# Sweep one coated wafer through its shape change

A copper film in tension bends a germanium wafer into a round cap, and a strong enough film makes it bend mostly along one axis. We propose to drive a single wafer through this change by cooling it. The figure comes from an energy model of a disc 100 mm across and 175 µm thick, with direction-averaged elasticity, uniform curvature and no gravity. The film stress is 200 MPa, so thickness sets the force per length $f$.

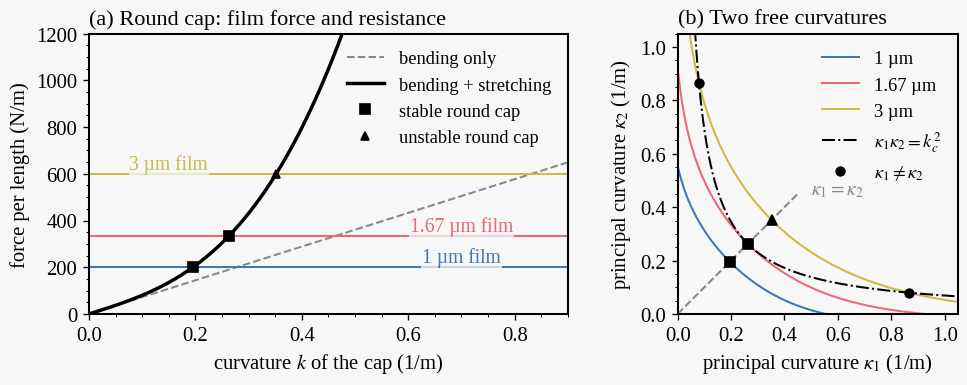

## What the figure asks for

**An independent force gauge.** In panel (a), start at the square on the 1.67 µm line and drop straight down to the dashed line. The force there is what the linear, bending-only law would infer from that cap: little more than half the true one. Stretching carries the rest, so the wafer's own curvature can't serve as the gauge.

**Two curvatures, not one.** The solid curve runs smoothly through the squares and on to the triangle. Round balance exists at every force, and nothing on this curve marks where it stops being stable.

Panel (b) supplies the missing direction. Along each coloured curve, the film's moment is balanced against a change in mean curvature. Balance against a change in the *difference* holds on the grey diagonal, by symmetry, and on the dash-dotted curve. A resting shape needs both. The blue curve meets only the diagonal, the pink one touches the dash-dotted curve there, and the yellow one crosses it at two dots, which are one shape with its axes exchanged.

**Small force steps.** Add the two coordinates of either dot, then divide by the sum for the square at the pink contact. The result is about 1.8, which is also the force ratio, 600/334. Beyond the threshold force $f_c$, the sum of the curvatures therefore grows in proportion to $f$, while their product stays at $k_c^2$, where $k_c$ is the curvature at the contact. Together these give

$$(\kappa_1-\kappa_2)^2 = 4k_c^2\left[(f/f_c)^2-1\right].$$

At only 2% above threshold, one curvature is already 1.5 times the other. A series of separately coated wafers would need very well-matched films to resolve that onset; a temperature sweep on one wafer avoids the problem.

## The measurement

1. **Wafer and film.** Use an exact (001) wafer, since miscut can blur the onset. Its cubic elasticity lowers the threshold from the figure's 334 N/m to about 263 N/m within uniform curvature. A 1.2 µm film at 200 MPa starts just below this, at 240 N/m.

2. **Sweep.** Copper contracts more than germanium, so cooling by 10 K adds roughly 20 MPa if the film stays elastic. Going from 20 K above the starting temperature to 40 K below it covers about 192 to 336 N/m. Steps of 2 K change the force by about 5 N/m, or 2% of the threshold.

3. **Force gauge.** Coat a 20 mm disc of the same wafer stock in the same run and follow it through the same temperatures. Because $k_c$ scales as $1/R^2$ with disc radius $R$, its threshold is 25 times higher. It stays in the linear regime and reports $f$ directly, including any loss of stress through plastic flow.

4. **Shape.** Map the height of the whole large wafer at each step and extract area-averaged curvatures along the two cube axes, where the crystal should align the bend.

5. **Weight.** Support the rim uniformly and repeat with the film facing down. For an isotropic plate, gravity shifts the threshold by about 13%, downward with the film up and upward with it down. The two runs should bracket the weightless value.

## What the result will decide

Plot $(\kappa_1-\kappa_2)^2$ against $f^2$. A flat stretch followed by a straight rise would support a continuous split, and the corner gives $f_c$. A rounded corner would point to unequal axes, from miscut or an uneven film or support.

Then place the measured pairs on axes like those of panel (b). Uniform curvature keeps them on a curve of constant product, for the cubic crystal too. An isotropic plate free to bend non-uniformly does otherwise: for the 3 µm film its area averages are about 0.84 and 0.22 1/m. Mark that point in panel (b), and it lies well above the dash-dotted curve. If the measured product climbs with force in both orientations, the next model should let curvature vary across the wafer, with cubic elasticity and gravity included together.